Many people expect a better minimiser to leave less of every error. Here is a case where the better one leaves more of most of them.

The task is to find the occupied orbitals of an insulator in plane waves, with a fixed Hamiltonian and no preconditioner. Near the minimum, the error consists of small admixtures of empty states $a$ in occupied orbitals $i$. Each acts as an independent spring, with a stiffness proportional to the level difference $\varepsilon_a-\varepsilon_i$. The curves show the fraction of each admixture left after 20 steps. Each method has its own worst-case start, built to be difficult and not taken from a real crystal; the largest level difference is set equal to the cutoff.

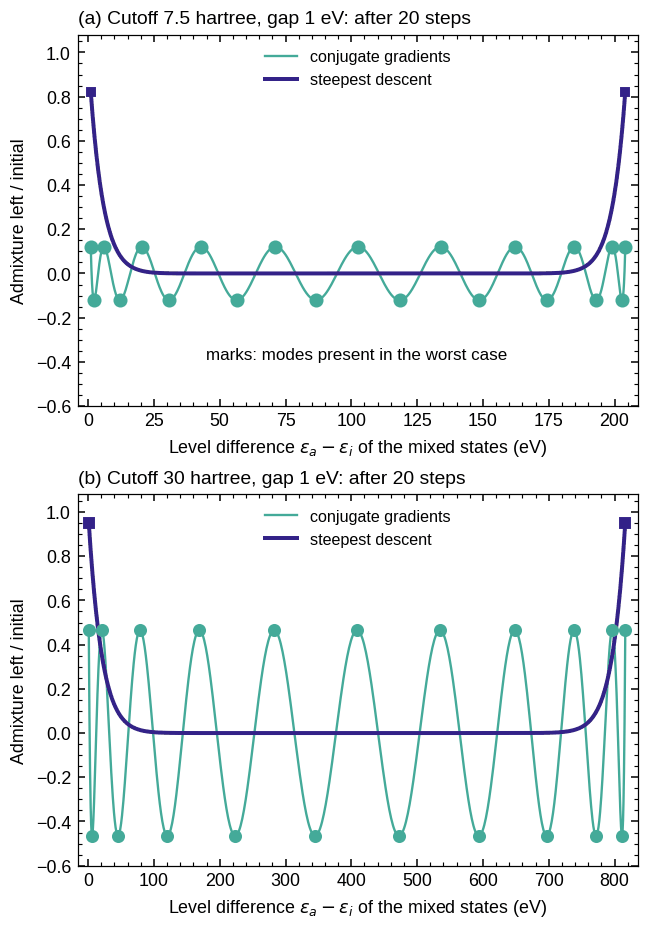

**Panel (a), middle of the axis.** Compare the two curves near 100 eV. Steepest descent wins there, and by a wide margin. Its worst start contains only the two modes marked by squares; the line between them shows what the same steps would do to a trace of any other mode.

**Panel (a), where teal crosses zero.** Count the crossings and compare with the number of steps. Either curve is a product of 20 factors $1-\lambda/\lambda_0$, where $\lambda$ is the level difference and each $\lambda_0$ is a zero of the curve. Steepest descent adds one factor per step and never revises it; from its worst start, every $\lambda_0$ is the same, at the centre of the flat stretch. Conjugate gradients in effect chooses the whole set afresh at each step, and after 20 steps has spread its zeros along the axis.

**Panel (a), left square.** With $\lambda_0\approx102$ eV, the mode at 1 eV loses only $1/102$, about 1%, per step. The square's height is what remains after twenty such losses.

**Panel (a), right square.** A longer step would help the soft mode, but this stiff one forbids it. Its factor is already about $1-204/102=-1$: it overshoots and changes sign every time. The square lies above zero only because 20 is even.

**Panel (b), left square.** Four times the cutoff makes each step four times less effective on the soft mode. Steepest descent should therefore need 80 steps to match panel (a). Test it: the square is at about 0.95, and $0.95^4\approx0.81$. Look for that height in (a).

**Panel (b), any teal peak.** The height is $h\approx0.46$. This start has only 21 modes, so step 21 would finish it. For a fair test of 40 steps, build a new worst case with 41 modes: its height after 40 steps is $1/(2/h^2-1)\approx0.12$. Find the teal peaks in (a): they have that height after 20. Four times the cutoff costs only twice the steps.

**Both panels, the teal marks.** They all lie equally far from zero. Conjugate gradients gives up near-perfection in the middle to bring down the ends, and the slowest mode decides when you can stop.